# Sum-rule bounds on the permittivity of a wide-gap oxide

## What I want to show

I want to know how much permittivity a gate oxide can have once its gap is fixed, and what the lattice must supply when the electrons cannot. The claim is a pair of bounds, one for the electrons and one for the lattice:

$$\varepsilon_\infty-1\;\le\;\left(\frac{\hbar\omega_p}{E_g}\right)^2,\qquad \varepsilon_0-\varepsilon_\infty\;\le\;\frac{\Omega_{\rm ion}^2}{\omega_{\min}^2}.$$

My conventions are these.

- Units are SI. The vacuum permittivity is $\epsilon_0$, and $\varepsilon$ denotes a relative permittivity. The electron charge is $-e$ with $e>0$.
- I fix a unit vector $\hat n$ and write $\varepsilon$ for $\hat n\cdot\boldsymbol\varepsilon\cdot\hat n$. In a cubic crystal the choice of $\hat n$ does not matter. In a monoclinic crystal the permittivities, $E_g$, $\omega_{\min}$ and the Born charges belong to the chosen direction.
- $\varepsilon_\infty$ is the static electronic permittivity with the nuclei clamped. $\varepsilon_0$ is the static permittivity with the nuclei free to move inside a cell of fixed shape.
- $\omega_p^2=Ne^2/(\epsilon_0 mV)$, where $N$ counts all electrons in the volume $V$, core electrons included.
- $E_g$ is the lowest excitation energy, at clamped nuclei, that a uniform field along $\hat n$ can excite. An exciton with strength along $\hat n$ therefore sets $E_g$ if it lies below the direct band-to-band gap. An indirect gap does not enter, because a uniform field conserves crystal momentum.
- $\omega_{\min}$ is the lowest zone-centre transverse optical (TO) frequency whose mode carries a dipole along $\hat n$.

For the lattice I number the nuclear coordinates of one primitive cell, of volume $v$, by $i$. Coordinate $i$ has mass $M_i$ and displacement $u_i$. The Born charge $z_i$ is defined by the dipole $e\sum_i z_iu_i$ along $\hat n$ at zero macroscopic field. The summed mode strength is

$$\Omega_{\rm ion}^2=\frac{e^2}{\epsilon_0 v}\sum_i\frac{z_i^2}{M_i}.$$

## Route A: causality and inertia

### Electrons

The time factor is $e^{-i\omega t}$, and $\varepsilon=\varepsilon'+i\varepsilon''$. With clamped nuclei the response is causal, and in an insulator it has no pole at $\omega=0$. The Kramers-Kronig relation is then

$$\varepsilon'(\omega)-1=\frac{2}{\pi}\,\mathrm P\!\!\int_0^\infty\frac{\omega'\varepsilon''(\omega')}{\omega'^2-\omega^2}\,d\omega'.$$

I read it at the two ends of the frequency axis. At $\omega=0$ it gives

$$\varepsilon_\infty-1=\frac2\pi\int_0^\infty\frac{\varepsilon''(\omega')}{\omega'}\,d\omega'.\tag{A1}$$

For $\omega\to\infty$, provided that $\omega'\varepsilon''$ is integrable and falls smoothly enough for the limit to be taken, it gives

$$\varepsilon'(\omega)-1\to-\frac{2}{\pi\omega^2}\int_0^\infty\omega'\varepsilon''(\omega')\,d\omega'.$$

The same limit follows from inertia. A field $F$ along $\hat n$ displaces each electron by $x=eF/(m\omega^2)$. Forces from the nuclei and from the other electrons change in proportion to such displacements, so they correct $x$ in order $\omega^{-4}$. The leading polarisation is $-Ne^2F/(mV\omega^2)$, hence $\varepsilon'-1\to-\omega_p^2/\omega^2$. Equating the two limits gives the f-sum rule,

$$\int_0^\infty\omega'\varepsilon''(\omega')\,d\omega'=\frac{\pi}{2}\,\omega_p^2.\tag{A2}$$

Now I compare the integrands of (A1) and (A2). In the ground state the crystal can absorb but not emit, so $\varepsilon''\ge0$ for $\omega'>0$. By the definition of $E_g$, $\varepsilon''=0$ for $\omega'<\omega_g=E_g/\hbar$. Where $\varepsilon''$ is non-zero, therefore,

$$\frac1{\omega'}=\frac{\omega'}{\omega'^2}\le\frac{\omega'}{\omega_g^2}.$$

Multiplying by $2\varepsilon''/\pi$ and integrating, I obtain

$$\varepsilon_\infty-1\le\frac{1}{\omega_g^2}\,\frac2\pi\int_0^\infty\omega'\varepsilon''\,d\omega'=\frac{\omega_p^2}{\omega_g^2}.$$

Equality requires all the strength to sit at $\omega_g$. Strength at higher frequency still counts in $\omega_p^2$ but contributes less to $\varepsilon_\infty$. As a trial spectrum I take $\omega\varepsilon''\propto\omega^{-1-p}$ above $\omega_g$, with $p>0$. The ratio of $\varepsilon_\infty-1$ to its bound is then

$$\frac{\int_1^\infty x^{-3-p}\,dx}{\int_1^\infty x^{-1-p}\,dx}=\frac{p}{p+2}.$$

A slowly falling tail, with small $p$, leaves the crystal far below the bound. A steep one, with large $p$, brings it close.

### Lattice

I now let the nuclei move, at frequencies so far below $\omega_g$ that the electronic part stays at $\varepsilon_\infty$. Let $L(\omega)=\varepsilon(\omega)-\varepsilon_\infty$ be the lattice part in this adiabatic model. It is causal as well. In the harmonic crystal the coordinates obey

$$M_i\ddot u_i=-\sum_jK_{ij}u_j+ez_iF,$$

where $K$ is the force-constant matrix at fixed macroscopic field $F$. Its zone-centre modes are the TO modes, so $L''$ consists of lines at the polar TO frequencies and vanishes below $\omega_{\min}$.

Far above the phonon frequencies of the model, the springs drop out of the leading order, and $u_i\to-ez_iF/(M_i\omega^2)$. The polarisation is $e\sum_iz_iu_i/v$, so $L\to-\Omega_{\rm ion}^2/\omega^2$. The two ends of the Kramers-Kronig relation for $L$ now read

$$\varepsilon_0-\varepsilon_\infty=\frac2\pi\int_0^\infty\frac{L''}{\omega}\,d\omega,\qquad \int_0^\infty\omega L''\,d\omega=\frac\pi2\Omega_{\rm ion}^2.$$

A passive lattice has $L''\ge0$. The comparison used for the electrons applies with $\omega_{\min}$ in place of $\omega_g$:

$$\varepsilon_0-\varepsilon_\infty\le\frac{\Omega_{\rm ion}^2}{\omega_{\min}^2}.$$

## Route B: rigidity and stored energy

Here I use no dispersion relation and no high-frequency limit. I work with the energy of the crystal in a slowly applied field.

### Electrons

I put the $N$ electrons in a large periodic volume $V$ with clamped nuclei and add a uniform vector potential $A$ along $\hat n$:

$$H(A)=\sum_{k=1}^N\frac{(\mathbf p_k+eA\hat n)^2}{2m}+U.$$

Here $U$ depends on positions alone, and the uniform component of the Coulomb field is left out of it. The applied $F$ is then the total macroscopic field. Let $P$ be the component of the total momentum along $\hat n$. Let $|0\rangle$ be the non-degenerate ground state, $|n\rangle$ the excited states, $\Delta_n=E_n-E_0$, and $P_{n0}=\langle n|P|0\rangle$.

**Step 1: the insulator is rigid.** Second-order perturbation theory in $A$ gives the curvature of the ground-state energy,

$$\frac{d^2E_0}{dA^2}\bigg|_{A=0}=\frac{Ne^2}{m}-\frac{2e^2}{m^2}\sum_n\frac{|P_{n0}|^2}{\Delta_n}.$$

This curvature measures the ability to carry a freely accelerating current. Kohn's criterion for an insulator is that it vanishes in the limit of large volume. Hence

$$\sum_n\frac{2|P_{n0}|^2}{m\Delta_n}=N.\tag{B1}$$

**Step 2: a slow field stores energy.** A field $F$ means $\dot A=-F$. I switch it on slowly and choose the origin of $A$ so that $A=0$ at the instant of interest. Apart from a phase, the state is $|0_A\rangle+|\delta\rangle$, with $\langle0_A|\partial_A0_A\rangle=0$. To first order in $\dot A$ the Schrödinger equation becomes

$$(H-E_0)|\delta\rangle=i\hbar\dot A\,|\partial_A0_A\rangle.$$

Since $\partial_AH=eP/m$ at $A=0$, perturbation theory gives $\langle n|\partial_A0_A\rangle=-eP_{n0}/(m\Delta_n)$. The energy above $E_0$ is therefore

$$\langle\delta|H-E_0|\delta\rangle=\frac{\hbar^2e^2F^2}{m^2}\sum_n\frac{|P_{n0}|^2}{\Delta_n^3}.$$

The field does work on the charges at the rate (current) × (field), and for a linear polarisation this work adds up to $\tfrac12V\epsilon_0(\varepsilon_\infty-1)F^2$. As $E_0$ does not depend on $A$, the work equals the stored energy:

$$\varepsilon_\infty-1=\frac{2\hbar^2e^2}{\epsilon_0Vm^2}\sum_n\frac{|P_{n0}|^2}{\Delta_n^3}.\tag{B2}$$

**Step 3: compare.** Every state with $P_{n0}\neq0$ has $\Delta_n\ge E_g$, so $\Delta_n^{-3}\le\Delta_n^{-1}/E_g^2$. I insert this in (B2) and use (B1):

$$\varepsilon_\infty-1\le\frac{\hbar^2e^2}{\epsilon_0VmE_g^2}\sum_n\frac{2|P_{n0}|^2}{m\Delta_n}=\frac{\hbar^2Ne^2}{\epsilon_0VmE_g^2}=\left(\frac{\hbar\omega_p}{E_g}\right)^2.$$

### A check on separate boxes

I test the prefactor on a model crystal of hard-walled boxes of length $\ell$ along $\hat n$, with one electron in each and no interaction between electrons. Inside a box a phase factor removes a uniform $A$, so the rigidity premise holds. The levels along $\hat n$ are $n^2\pi^2\hbar^2/(2m\ell^2)$, and the ground state couples to even $n$ with $|P_{n1}|=4\hbar n/[\ell(n^2-1)]$. The share of (B1) per electron held by level $n$ is

$$f_n=\frac{64\,n^2}{\pi^2(n^2-1)^3},\qquad \sum_{n\ \rm even}f_n=1.$$

The lowest allowed transition goes to $n=2$, and $\Delta_n/E_g=(n^2-1)/3$. The ratio of $\varepsilon_\infty-1$ to its bound is

$$\sum_{n\ \rm even}f_n\,\frac{9}{(n^2-1)^2},$$

which comes to 0.9619. This model nearly fills the bound because its first transition holds a share 0.9607 of the strength.

### Lattice

For a static field I minimise an energy instead of solving an equation of motion. Per primitive cell, the part that depends on the displacements is

$$\Phi(u)=\tfrac12\,u^{T}Ku-eF\,z^{T}u.$$

A rigid translation changes neither term, since the Born charges along each axis sum to zero. I remove it and take the remaining polar modes to be stable. The minimum satisfies $Ku=eFz$. Dividing the dipole $e\,z^Tu$ by $\epsilon_0vF$ gives

$$\varepsilon_0-\varepsilon_\infty=\frac{e^2}{\epsilon_0v}\,z^TK^{-1}z,\tag{B3}$$

with the inverse taken outside the translations. The masses have dropped out.

To bound (B3) I write it as a maximum:

$$z^TK^{-1}z=\max_u\left(2z^Tu-u^TKu\right).$$

Let $M$ be the diagonal mass matrix and $w_m$ the modes, with $Kw_m=\omega_m^2Mw_m$ and $w_m^TMw_{m'}=\delta_{mm'}$. The maximum lies at $u=\sum_mw_m(w_m^Tz)/\omega_m^2$, which contains polar modes alone. I may therefore restrict $u$ to their span, where $u^TKu\ge\omega_{\min}^2u^TMu$. Replacing the true springs by these softer ones cannot lower the maximum, and neither can lifting the restriction afterwards:

$$z^TK^{-1}z\le\max_u\left(2z^Tu-\omega_{\min}^2u^TMu\right)=\frac{z^TM^{-1}z}{\omega_{\min}^2}.$$

The last maximum sits at $u=M^{-1}z/\omega_{\min}^2$. Multiplying by $e^2/(\epsilon_0v)$ gives $\varepsilon_0-\varepsilon_\infty\le\Omega_{\rm ion}^2/\omega_{\min}^2$ again. Equality holds when all polar modes along $\hat n$ share one frequency.

## What each route assumes

Both routes take linear response, non-relativistic electrons in a potential that depends on position alone, no static magnetic field, and a ground state at zero temperature. Both separate electronic from nuclear motion, and both treat the lattice as harmonic with constant Born charges.

| | Route A | Route B |
|---|---|---|
| Electronic response | causal and passive, no pole at zero frequency | non-degenerate ground state, adiabatic switching |
| Source of the electron count | free inertia at high frequency | zero curvature of $E_0(A)$ in a large volume |
| Use of the gap | no absorption below $E_g$ | no coupled state below $E_g$ |
| Lattice response | causal and passive, with free inertia above the phonons | stable minimum of a quadratic energy |
| Use of $\omega_{\min}$ | no lattice absorption below it | lower limit on the stiffness of the polar modes |

Route A needs the absorption at all frequencies to be integrable as in (A2). Route B needs no such tail condition, but it does need the insulating criterion as a premise of its own.

## Numbers for a model gate oxide

I take a model dioxide with the masses of Hf (178.49 amu) and O (15.999 amu), in a cubic and a monoclinic form. Each formula unit has 88 electrons. All other material parameters in this section are assumed, so the results belong to the model. Both forms get an assumed optical onset $E_g=$ 5.7 eV and an assumed $\varepsilon_\infty=$ 5. The assumed volumes per formula unit are 32 Å$^3$ (cubic) and 35 Å$^3$ (monoclinic).

**Cubic form.** The primitive cell holds one formula unit. Along a cube axis the cation has an assumed Born charge $Z=$ 5.5, and each oxygen has $-Z/2$. I join the cation to each oxygen by a spring $k$ and the two oxygens to each other by another spring. In the polar mode the oxygens move together, so the second spring stays at rest and

$$\Omega_{\rm ion}^2=\frac{e^2Z^2}{\epsilon_0v\mu},\qquad\omega_{\rm TO}^2=\frac{2k}{\mu},\qquad\frac1\mu=\frac1{M_{\rm Hf}}+\frac1{2M_{\rm O}}.$$

There is one polar frequency, so the lattice bound is an equality, $\varepsilon_0-\varepsilon_\infty=e^2Z^2/(2\epsilon_0vk)$. The assumed $\hbar\omega_{\rm TO}$ is 35 meV.

**Monoclinic form.** Along the unique axis I assume three polar modes at 30, 45 and 62 meV, with strengths $\hbar\Omega_m$ of 60, 100 and 90 meV. Then $\Omega_{\rm ion}^2=\sum_m\Omega_m^2$ and $\varepsilon_0-\varepsilon_\infty=\sum_m\Omega_m^2/\omega_m^2$.

| | Cubic | Monoclinic |
|---|---|---|
| $\hbar\omega_p$ (eV) | 61.6 | 58.9 |
| Bound on $\varepsilon_\infty-1$ | 117 | 107 |
| $\hbar\Omega_{\rm ion}$ (meV) | 162 | 147 |
| Bound on $\varepsilon_0-\varepsilon_\infty$ | 21.5 | 24.1 |
| $\varepsilon_0-\varepsilon_\infty$ | 21.5 | 11.0 |
| $\varepsilon_0$ | 26.5 | 16.0 |

The monoclinic model has the lower $\omega_{\min}$ and the higher lattice bound, yet the smaller lattice permittivity. Most of its strength sits in the two upper modes. A soft mode helps in proportion to the strength it carries.

### Does the gap force the lattice to work?

Adding the two bounds gives

$$\varepsilon_0\le1+\left(\frac{\hbar\omega_p}{E_g}\right)^2+\frac{\Omega_{\rm ion}^2}{\omega_{\min}^2}.$$

Suppose I want $\varepsilon_0=$ 25 in the cubic form. The all-electron bound alone exceeds this target, so the gap by itself demands nothing of the lattice.

I can sharpen the electronic bound if I know where the strength lies. Let a part $\omega_v^2$ of $\omega_p^2$ lie below an energy $E_c$ and the rest above it. Applying the comparison of route A in each window gives

$$\varepsilon_\infty-1\le\frac{\hbar^2\omega_v^2}{E_g^2}+\frac{\hbar^2(\omega_p^2-\omega_v^2)}{E_c^2}.$$

With an assumed strength of 16 electrons per formula unit below an assumed $E_c=$ 60 eV, the right side is 22.1. The lattice must then supply at least 1.92 of the target. At fixed $\omega_v^2$ the first term falls as $E_g^{-2}$.

Splitting the strength at $E_c$ tightens the electronic bound, as the plot against $E_g$ shows for the cubic form, with 16 electrons per formula unit below $E_c=$ 60 eV and a volume of 32 Å$^3$ held fixed. The all-electron bound stays above the target over the whole range, whereas the split bound falls below it at $E_g=$ 5.46 eV. For larger gaps, the lattice must supply at least the difference between the target line and the split bound.

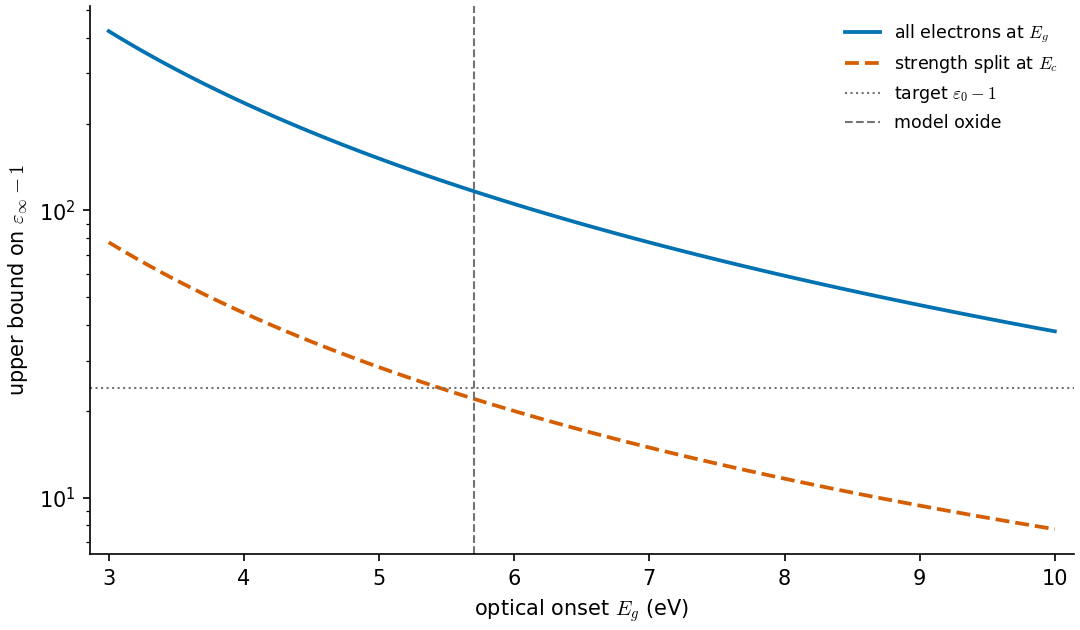

Knowledge of $\varepsilon_\infty$ gives a sharper demand. The lattice bound, solved for the frequency, reads

$$\omega_{\min}\le\frac{\Omega_{\rm ion}}{\sqrt{\varepsilon_0-\varepsilon_\infty}}.$$

For the target and the assumed $\varepsilon_\infty$, the cubic model needs $\hbar\omega_{\min}$ no higher than 36.3 meV. If I lower the assumed cation charge to 4 and keep volume and masses, the ceiling drops to 26.4 meV, because $\Omega_{\rm ion}$ is proportional to $Z$.

Once the electronic part is capped, a large $\varepsilon_0$ thus requires a large ratio $\Omega_{\rm ion}^2/\omega_{\min}^2$. By (B3) changing the masses alone leaves $\varepsilon_0-\varepsilon_\infty$ unchanged. What can raise the static lattice response is larger Born charges, softer force constants along the polar displacements, or a smaller volume per formula unit.